# The Bott index on a finite torus

**Student:** I know the Chern number as an integral over momentum. A disordered sample has no conserved momentum, so what is left to quantise?

**Lecturer:** A sum of phases built from the occupied states of that one sample. Take independent spinless electrons on a square lattice of unit spacing, closed into a torus with $L_x=L_y=L\ge 3$:

$$
H(\boldsymbol\theta)=-t\sum_{x,y}\Big(e^{i\theta_x/L}|x+1,y\rangle\langle x,y|+e^{i\theta_y/L-2\pi i\phi x}|x,y+1\rangle\langle x,y|+\text{h.c.}\Big)+\sum_{\mathbf r}w_{\mathbf r}|\mathbf r\rangle\langle\mathbf r| .\tag{1}
$$

Here $t>0$, the flux per plaquette is $\phi$ flux quanta with $\phi L$ an integer, and the real site energies obey $|w_{\mathbf r}|\le W/2$. The sample is $H=H(0)$; the twist $\boldsymbol\theta$ is an auxiliary parameter.

The gap premise is that a fixed open energy interval of width $\Delta>0$ contains no eigenvalue of $H(\boldsymbol\theta)$ for any twist. Let $P(\boldsymbol\theta)$ project onto the $N\le L^2$ levels below it, and write $P=P(0)$, $Q=1-P$. Norms are operator norms, and $O(L^{-n})$ denotes a bound at large $L$ whose constant is fixed by $t$, $W$ and $\Delta$.

**Student:** The coordinate $x$ jumps at the seam of the torus. You cannot use it as an operator.

**Lecturer:** I use $X=e^{2\pi i x/L}$ and $Y=e^{2\pi i y/L}$, which are single-valued, unitary and commuting. Conjugation by $X$ multiplies every hop in the $+x$ direction by $e^{2\pi i/L}$, across the seam too, and $Y$ does the same along $y$. Hence

$$
XH(\boldsymbol\theta)X^\dagger=H(\boldsymbol\theta+2\pi\mathbf e_x),\qquad YH(\boldsymbol\theta)Y^\dagger=H(\boldsymbol\theta+2\pi\mathbf e_y),\tag{2}
$$

and the same relations hold for $P(\boldsymbol\theta)$. Regard $U=PXP$ and $V=PYP$ as $N\times N$ matrices on the occupied space. The Bott index is

$$
B=\frac1{2\pi}\operatorname{Im}\operatorname{Tr}\log M,\qquad M=VUV^\dagger U^\dagger ,\tag{3}
$$

with the principal logarithm. The definition requires that no eigenvalue of $M$ be zero or negative real. Exchanging $U$ and $V$ turns $M$ into $M^\dagger$ and reverses the sign of $B$, so the order is part of the convention.

## Why it is an integer

**Student:** Projection spoils unitarity. Why should anything be quantised?

**Lecturer:** Because determinants multiply. With $M$ invertible,

$$
\det M=|\det U|^2\,|\det V|^2>0 .
$$

Let $m_j$ be the eigenvalues of $M$, counted with multiplicity. Bringing $M$ to triangular form gives $\operatorname{Tr}\log M=\sum_j\log m_j$ and $\det M=\prod_j m_j$. A positive product has total phase in $2\pi\mathbb Z$, so

$$
B=\frac1{2\pi}\sum_j\arg m_j\in\mathbb Z .\tag{4}
$$

No limit of large $L$ was taken.

**Student:** But the trace of the logarithm is the logarithm of the determinant, which is real. Your integer is zero.

**Lecturer:** That identity holds modulo $2\pi i$. Many small phases can add up to a full turn.

## Why it is defined

**Student:** Then an eigenvalue could cross the negative axis and change $B$. You have simply assumed that away.

**Lecturer:** The gap premise lets me prove a condition that prevents it. Since $H$ commutes with $P$ and $Q$, the block $a=QXP$ satisfies $Ha-aH=Q[H,X]P$. Differentiate $e^{-sH}ae^{sH}$ with respect to $s$ and integrate:

$$
a=\int_0^\infty e^{-sH}\,Q[H,X]P\,e^{sH}\,ds .
$$

The left exponential acts on empty levels and the right one on occupied levels, so their norms multiply to at most $e^{-s\Delta}$. This removes the boundary term at infinity and gives $\|a\|\le\|[H,X]\|/\Delta$.

The hopping along $x$ is $-t$ times a unitary shift plus its adjoint. By (2),

$$
\|[H,X]\|=\|H-XHX^\dagger\|\le 2t\,|e^{2\pi i/L}-1|=4t\sin(\pi/L).
$$

The argument applies equally to $X^\dagger$, $Y$ and $Y^\dagger$. Thus $QXP$, $PXQ$, $QYP$ and $PYQ$ all have norm at most

$$
\varepsilon=\frac{4t\sin(\pi/L)}{\Delta}.\tag{5}
$$

Now insert $1=P+Q$ into $PXX^\dagger P$, $PYY^\dagger P$ and $PXYP=PYXP$. With $\alpha=PXQ$ and $\beta=PYQ$, on the occupied space,

$$
UU^\dagger=1-\alpha\alpha^\dagger,\qquad VV^\dagger=1-\beta\beta^\dagger,
$$

$$
D\equiv VU-UV=PXQYP-PYQXP .
$$

So $\|D\|\le2\varepsilon^2$: the projected matrices nearly commute when $\varepsilon$ is small. Writing $M=(UV+D)V^\dagger U^\dagger$ gives

$$
K\equiv M-1=-\alpha\alpha^\dagger-U\beta\beta^\dagger U^\dagger+DV^\dagger U^\dagger .
$$

Because $\|U\|,\|V\|\le1$,

$$
\|K\|\le\kappa\equiv4\varepsilon^2 .\tag{6}
$$

If $\kappa<1$, that is, if

$$
\Delta>8t\sin(\pi/L),\tag{7}
$$

every $m_j$ lies within a distance $\kappa<1$ of $1$, away from zero and the negative axis. Then $B$ is defined. Along a continuous change of the Hamiltonian that preserves the gap premise and (7), $B$ is continuous and integer, hence constant.

## Why it is the Chern number

**Student:** Your bound says $K\to0$ as $L$ grows. Then $B$ vanishes after all.

**Lecturer:** The norm of $K$ is $O(L^{-2})$, but the trace runs over up to $L^2$ states, so the first order can survive. Expand the logarithm and use $|\operatorname{Tr}K^n|\le N\kappa^n$:

$$
|\operatorname{Tr}\log(1+K)-\operatorname{Tr}K|\le N\sum_{n\ge2}\frac{\kappa^n}{n}\le\frac{N\kappa^2}{2(1-\kappa)}=O(L^{-2}).
$$

Since $\operatorname{Tr}K=\operatorname{Tr}M-N$,

$$
2\pi B=\operatorname{Im}\operatorname{Tr}M+O(L^{-2}).\tag{8}
$$

**Student:** And which Chern number do you compare this with, without momentum?

**Lecturer:** The one over twists. With $\partial_x=\partial/\partial\theta_x$ and $\partial_y=\partial/\partial\theta_y$, define

$$
F(\boldsymbol\theta)=i\operatorname{Tr}\big(P(\boldsymbol\theta)[\partial_xP(\boldsymbol\theta),\partial_yP(\boldsymbol\theta)]\big),\qquad C=\frac1{2\pi}\int_{[0,2\pi]^2}F\,d^2\theta .\tag{9}
$$

By (2), $X$ and $Y$ glue together the occupied spaces on opposite edges of this square. They commute and are independent of the twist, so these spaces form a vector bundle over a torus, with Berry curvature $F$. Chern's theorem makes $C$ an integer.

**Student:** But $M$ was built at zero twist. How can it know about the whole square?

**Lecturer:** It contains the four corners. Using $X^\dagger Y^\dagger X=Y^\dagger$,

$$
M=P\,(YPY^\dagger)(YXPX^\dagger Y^\dagger)(XPX^\dagger)\,P=PP_3P_2P_1P,\tag{10}
$$

where, by (2), $P_1=P(2\pi,0)$, $P_2=P(2\pi,2\pi)$ and $P_3=P(0,2\pi)$.

To control the interior, write

$$
P(\boldsymbol\theta)=\frac1{2\pi i}\oint G\,dz,\qquad G=\big(z-H(\boldsymbol\theta)\big)^{-1},
$$

on a contour that encloses the occupied levels and stays at least $\Delta/2$ from the spectrum. Its length can be chosen independent of $L$, because $\|H(\boldsymbol\theta)\|\le4t+W/2$. Now $\partial G=G(\partial H)G$, $\|G\|\le2/\Delta$, and each derivative of (1) brings a factor $1/L$. Therefore first derivatives of $P(\boldsymbol\theta)$ are $O(L^{-1})$ and second derivatives are $O(L^{-2})$, uniformly in the twist.

Set $d_j=P_j-P$. Taylor's theorem gives, with derivatives taken at zero twist and errors $O(L^{-2})$,

$$
d_1\simeq2\pi\,\partial_xP,\qquad d_3\simeq2\pi\,\partial_yP,\qquad d_2\simeq2\pi(\partial_xP+\partial_yP).
$$

Multiply out $\operatorname{Tr}M=\operatorname{Tr}[P(P+d_3)(P+d_2)(P+d_1)]$. The terms $N$, $\operatorname{Tr}(Pd_j)$ and $\operatorname{Tr}(Pd_3P\,d_1)$ are real, since the trace of a product of two Hermitian matrices is real. The cubic term is $O(L^{-1})$, since $|\operatorname{Tr}Z|\le L^2\|Z\|$ for any operator $Z$ on the lattice. What remains is

$$
\operatorname{Im}\operatorname{Tr}M=\operatorname{Im}\operatorname{Tr}\big[P(d_3d_2+d_2d_1)\big]+O(L^{-1}),
$$

$$
d_3d_2+d_2d_1=4\pi^2\big[(\partial_xP)^2+(\partial_yP)^2+2\,\partial_yP\,\partial_xP\big]+O(L^{-3}).
$$

The squares are Hermitian and again give real traces. Complex conjugation of the last trace exchanges the two derivatives, so

$$
2\operatorname{Im}\operatorname{Tr}(P\,\partial_yP\,\partial_xP)=i\operatorname{Tr}\big(P[\partial_xP,\partial_yP]\big)=F(0).
$$

With (8), this gives $2\pi B=4\pi^2F(0)+O(L^{-1})$.

**Student:** That is the curvature at one point. You promised its integral.

**Lecturer:** A derivative of $F$ is a trace of terms of norm $O(L^{-3})$, so it is $O(L^{-1})$. The square has a fixed size, so $2\pi C=4\pi^2F(0)+O(L^{-1})$ as well. Subtracting, $B-C=O(L^{-1})$. Two integers that differ by less than one coincide. Hence, for the model (1) with $t$, $W$ and the gap $\Delta$ held fixed,

$$
\boxed{B=C\quad\text{for all sufficiently large }L.}\tag{11}
$$

## A disordered lattice of 40 × 40 sites

**Student:** "Sufficiently large" is not a number. Does it work at $L=40$?

**Lecturer:** Take a model with an assumed flux $\phi=0.25$ and an assumed disorder width $W=0.8\,t$, and fill the lowest band, $N=400$. We compute both integers without disorder and then switch it on.

For $w_{\mathbf r}=0$ the eigenstates are $e^{i\mathbf k\cdot\mathbf r}u_{x\bmod4}$, with $k_x\in[0,\pi/2)$ and $k_y\in[0,2\pi)$ in steps of $q=2\pi/L$. On the four amplitudes, $H$ acts as $-t\,g(\mathbf k)$, where

$$
(gu)_n=e^{-ik_x}u_{n-1}+e^{ik_x}u_{n+1}+2\cos(k_y+\pi n/2)\,u_n .
$$

A twist replaces $\mathbf k$ by $\mathbf k-\boldsymbol\theta/L$. The characteristic polynomial is

$$
\det(\xi-g)=\xi^4-8\xi^2+16-\eta,\qquad \eta=12+2\cos4k_x+2\cos4k_y .
$$

The energies are thus $\pm t\sqrt{4\pm\sqrt\eta}$ with $8\le\eta\le16$, and the gap above the lowest band, taken over all twists, is

$$
\Delta_0=t\Big(\sqrt{4+2\sqrt2}-\sqrt{4-2\sqrt2}\Big)=1.53\,t .
$$

With $\lambda=\sqrt{4+\sqrt\eta}$, the projector onto that band is

$$
p(\mathbf k)=\frac{(g+\lambda)(g^2+\lambda^2-8)}{4\lambda(\lambda^2-4)},
$$

because this polynomial equals one at the eigenvalue $\lambda$ and vanishes at the other three. By (10), $M$ is diagonal in $\mathbf k$, with eigenvalues

$$
m(\mathbf k)=\operatorname{tr}\big[p(\mathbf k)\,p(\mathbf k-q\mathbf e_y)\,p(\mathbf k-q\mathbf e_x-q\mathbf e_y)\,p(\mathbf k-q\mathbf e_x)\big].
$$

Each is a product of four eigenvector overlaps around a small square in $\mathbf k$. Shifting either component by $\pi/2$, or reversing $\mathbf k$, changes $g$ by a fixed unitary transformation. Reversing $k_x$ conjugates $g$ and also reverses the loop. These operations preserve $m$, so the sum in (4) is 16 times the sum over the squares in $[0,\pi/4]^2$. Numerically,

$$
\sum_{\mathbf k}\arg m(\mathbf k)=6.28319,\qquad B=1.00000.
$$

For $C$, the twists sweep each allowed $\mathbf k$ over one small square, and (9) becomes an integral over the magnetic Brillouin zone. Inserting $p$ gives $i\operatorname{tr}\big(p[\partial_{k_x}p,\partial_{k_y}p]\big)=2(24-\eta)/\eta^{3/2}$, and numerical integration yields

$$
C=\frac1{2\pi}\int_0^{\pi/2}dk_x\int_0^{2\pi}dk_y\,\frac{2(24-\eta)}{\eta^{3/2}}=1.00000.
$$

**Student:** That is still the clean lattice. Which disorder configuration will you choose?

**Lecturer:** Any within the stated width. Scale the site energies from zero to their full values. By Weyl's inequality each level moves by at most $W/2$ at every twist, so the gap premise holds along the whole path with $\Delta=\Delta_0-W=0.731\,t$. Equations (5) and (6) give

$$
\varepsilon=0.429,\qquad \kappa=0.738<1 .
$$

No eigenvalue of $M$ reaches the cut, so $B$ keeps its value. The projectors $P(\boldsymbol\theta)$ and their derivatives vary continuously along the path, so the integer $C$ keeps its value too. By (7), the argument covers any width below $\Delta_0-8t\sin(\pi/L)=0.903\,t$. For our 40 × 40 model, every configuration with $|w_{\mathbf r}|\le0.40\,t$ has $B=C=1$.

The plot below shows the limiting width $\Delta_0-8t\sin(\pi/L)$ against $L$ for the filled lowest band at $\phi=0.25$, where the allowed sizes are multiples of 4. Under the curve no disorder configuration can change $B$ or $C$ from its clean value; above it, (7) no longer guarantees this. The curve rises towards the clean gap $\Delta_0$ as $L$ grows, and our model, at $L=40$ and $W=0.8\,t$, lies just under it.

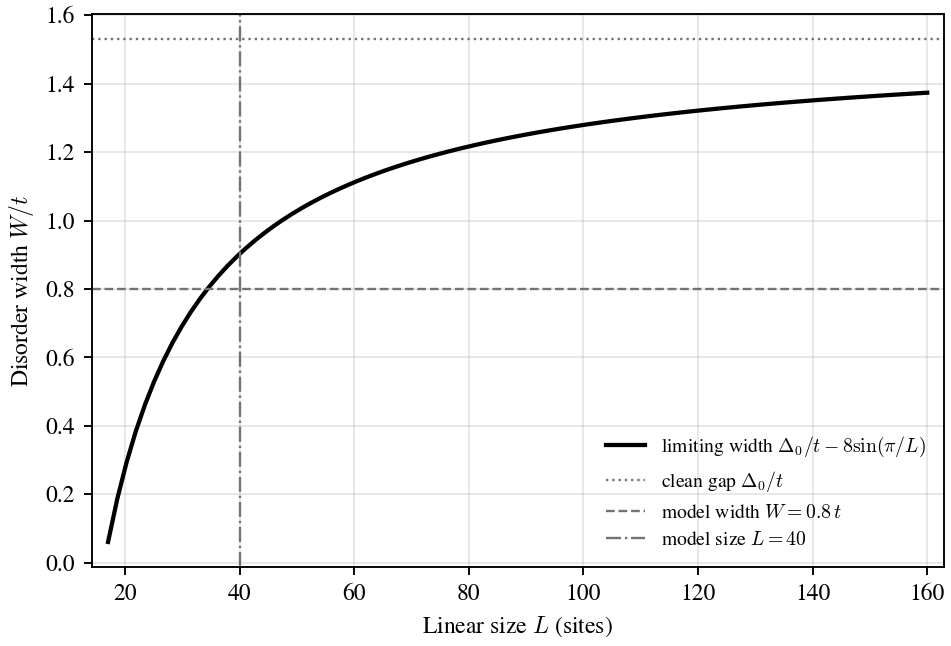

